# How contact resistance limits a thin-film thermoelectric cooler

A thermoelectric leg of length $L$ carries a current density $j$ from a cold electrode at $x=0$ to a hot electrode at $x=L$. The goal is the largest temperature depression $\Delta T=T_h-T_c$ when no external heat load reaches the cold electrode. At each stop, write down your own prediction before reading on.

## Premises and conventions

1. The state is steady, and heat and current flow along $x$ alone.
2. The leg is p-type. Its Seebeck coefficient $S>0$, resistivity $\rho$ and thermal conductivity $\kappa$ are constants.
3. The electrodes are isothermal, dissipate no heat inside themselves and have zero Seebeck coefficient.
4. Each contact has specific resistivity $r_c$ (resistance times area) and no thermal resistance. Its Joule heat is released in the contact plane.
5. The hot electrode is held at $T_h$. The leg is the sole thermal path to the cold electrode.

Heat flux is positive along $+x$, and $j>0$. The figure of merit of the leg material is $Z=S^2/(\rho\kappa)$.

## Step 1: the temperature inside the leg

The heat flux in the leg is the sum of Peltier and conduction terms,

$$q(x)=STj-\kappa\frac{dT}{dx}.$$

The electric field is $E=\rho j+S\,dT/dx$, and the electrical power delivered per volume is $jE$. Energy conservation requires $dq/dx=jE$, so

$$Sj\frac{dT}{dx}-\kappa\frac{d^2T}{dx^2}=\rho j^2+Sj\frac{dT}{dx}.$$

The Seebeck terms cancel, which leaves

$$\kappa\frac{d^2T}{dx^2}=-\rho j^2 .$$

**Stop and predict.** The end temperatures are $T_c$ and $T_h$. What shape does the profile have?

It is a straight line plus a parabola that vanishes at both ends:

$$T(x)=T_c+\Delta T\,\frac{x}{L}+\frac{\rho j^2}{2\kappa}\,x(L-x).$$

Two derivatives of the last term give $-\rho j^2/\kappa$, and the boundary values are met. The slope at the cold end gives the heat conducted back into the cold plane:

$$\kappa\left.\frac{dT}{dx}\right|_{0}=\frac{\kappa\,\Delta T}{L}+\frac{\rho L j^2}{2}.$$

The second term is half of the leg's Joule heat per area, $\rho Lj^2$.

## Step 2: the balance at the cold contact

**Stop and predict.** Half of the leg's Joule heat reaches the cold plane. What fraction of the cold contact's Joule heat must be counted there?

All of it. The voltage drop $r_cj$ releases $r_cj^2$ per area in the plane itself. The hot contact releases the same amount at the plane fixed at $T_h$, so that heat does not change the leg's boundary temperatures.

Let $q_c$ be the external heat load per area on the cold electrode. What enters the cold plane equals what leaves it:

$$q_c+r_cj^2=ST_cj-\kappa\left.\frac{dT}{dx}\right|_0 .$$

Inserting the slope from Step 1 gives

$$q_c=ST_cj-\left(\frac{\rho L}{2}+r_c\right)j^2-\frac{\kappa\,\Delta T}{L}.$$

With no load, $q_c=0$, and therefore

$$\Delta T=\frac{L}{\kappa}\left[ST_cj-\frac{\rho L+2r_c}{2}\,j^2\right].$$

The factor 2 in $2r_c$ arises because the full heat of one contact is written beside half the heat of the leg.

## Step 3: the best current

**Stop and predict.** Peltier cooling grows as $j$, while Joule heating grows as $j^2$. At which $j$ is the bracket largest for a given $T_c$?

Completing the square gives

$$\Delta T=\frac{LS^2T_c^2}{2\kappa(\rho L+2r_c)}-\frac{L(\rho L+2r_c)}{2\kappa}\,(j-j_*)^2,\qquad j_*=\frac{ST_c}{\rho L+2r_c}.$$

The squared term can only reduce $\Delta T$, so the maximum lies at $j=j_*$. Taking $\rho L$ out of the denominator of the first term yields

$$\boxed{\Delta T_{\max}=\frac{ZT_c^2/2}{1+\dfrac{2r_c}{\rho L}}}$$

Define the contact length $\lambda=2r_c/\rho$ and the effective figure of merit

$$Z_e=\frac{Z}{1+\lambda/L}=Z\,\frac{L}{L+\lambda}.$$

The result then reads $\Delta T_{\max}=Z_eT_c^2/2$. For $L\gg\lambda$ it tends to $ZT_c^2/2$, which does not depend on length. For $L\ll\lambda$ it tends to $S^2T_c^2L/(4\kappa r_c)$, which falls in proportion to $L$.

## Step 4: fix the hot side instead

The boxed formula contains $T_c$, which is itself unknown when $T_h$ is prescribed.

**Stop and predict.** Does the optimum condition change when $T_h$ is held fixed?

It does not. The completed square shows that every current obeys

$$T_h\le T_c+\tfrac12 Z_eT_c^2 .$$

The right side increases with $T_c>0$. Hence $T_c$ cannot be lower than the positive root of the equality,

$$T_{c,\min}=\frac{\sqrt{1+2Z_eT_h}-1}{Z_e}.$$

This bound is reached. At a given $j$ the no-load equation is linear in $T_c$ and has one solution,

$$T_c=\frac{T_h+\dfrac{L}{2\kappa}(\rho L+2r_c)\,j^2}{1+SLj/\kappa}.$$

For $j=ST_{c,\min}/(\rho L+2r_c)$, that solution is $T_{c,\min}$.

## Step 5: how short is too short?

Compare first at equal $T_c$. Contacts remove the fraction

$$1-\frac{Z_e}{Z}=\frac{\lambda}{L+\lambda}$$

of the contact-free depression. This exceeds one half when $L<\lambda=2r_c/\rho$.

**Stop and predict.** At fixed $T_h$, a leg with contacts has a warmer cold end than a contact-free leg. Does this move the half-loss length above or below $\lambda$?

Let $D_0$ be the contact-free depression at the given $T_h$, and let the leg with contacts reach $D_0/2$. The two optimum conditions are

$$D_0=\tfrac12Z(T_h-D_0)^2,\qquad \tfrac12D_0=\tfrac12Z_e\left(T_h-\tfrac12D_0\right)^2 .$$

Dividing the second by the first gives

$$\frac{Z_e}{Z}=\frac{1}{2a^2},\qquad a=\frac{T_h-D_0/2}{T_h-D_0}.$$

Since $Z/Z_e=1+\lambda/L$, the half-loss length is

$$L_{1/2}=\frac{\lambda}{2a^2-1}.$$

Because $D_0>0$, we have $a>1$, so $L_{1/2}<\lambda$. The warmer cold end strengthens Peltier cooling and offsets part of the contact loss.

A shorter leg has a smaller $Z_e$. The equality $T_h=T_c+Z_eT_c^2/2$ then requires a larger $T_c$. Every leg shorter than $L_{1/2}$ therefore loses more than half of its contact-free depression at fixed $T_h$.

## Numerical illustration: a 3 micrometre SiGe superlattice micro-cooler

Model the superlattice as a uniform leg with $L=$ 3 µm and $T_h=$ 300 K. Its effective properties along the current are assumed:

- Seebeck coefficient $S=$ 2 × 10⁻⁴ V/K
- resistivity $\rho=$ 0.001 Ω cm
- thermal conductivity $\kappa=$ 8 W/(m K)
- specific contact resistivity $r_c=$ 2 × 10⁻⁷ Ω cm² at each end

**Stop and predict.** Calculate $\lambda$ first. Will this leg keep more or less than half of its contact-free depression?

The contact length is $\lambda=$ 4 µm, and the half-loss length at fixed $T_h$ is $L_{1/2}=$ 3.50 µm. The leg is shorter than both, so it keeps less than half.

The depression with contact resistance rises with leg length and crosses half of the contact-free value at $L_{1/2}=$ 3.50 µm. The plot shows the largest depression against $L$, with the current optimized at each length, $T_h$ fixed at 300 K, and $S$, $\rho$, $\kappa$ and $r_c$ held at the values above. Toward long legs the curve approaches the contact-free level, which does not depend on $L$.

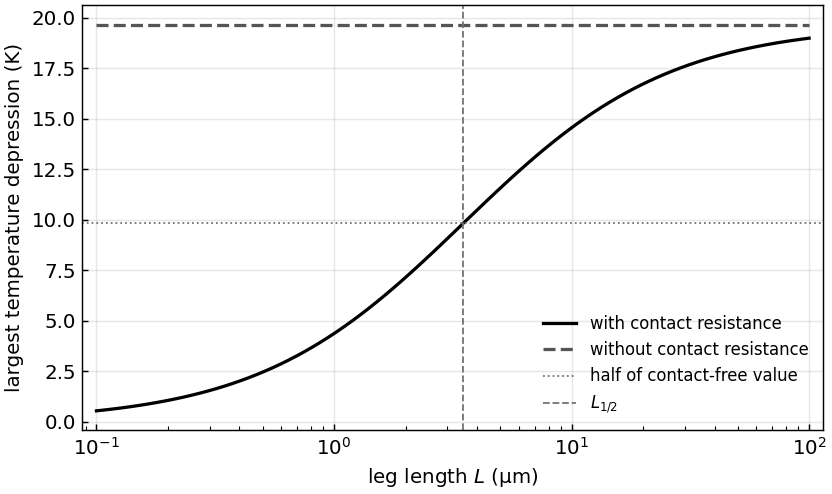

The material figure of merit is $Z=$ 5.00 × 10⁻⁴ K⁻¹, and the contacts reduce it to $Z_e=$ 2.14 × 10⁻⁴ K⁻¹. The formula for $T_{c,\min}$ gives:

| Quantity | Without contact resistance | With contact resistance |
|---|---|---|
| Lowest cold temperature (K) | 280 | 291 |
| Temperature depression (K) | 19.6 | 9.07 |

The retained fraction is 0.462. The optimum current density with contacts is 8.31 × 10⁴ A/cm².

An energy balance checks the result. At the cold plane, the Peltier effect removes 4840 W/cm². The plane receives 2420 W/cm² of Joule heat from half the leg and the whole cold contact, and 2420 W/cm² through the conduction term $\kappa\Delta T/L$. The two inflows are equal and together balance the Peltier removal, so the external load is zero. In this model, contact resistance thus lowers the attainable depression from 19.6 K to 9.07 K.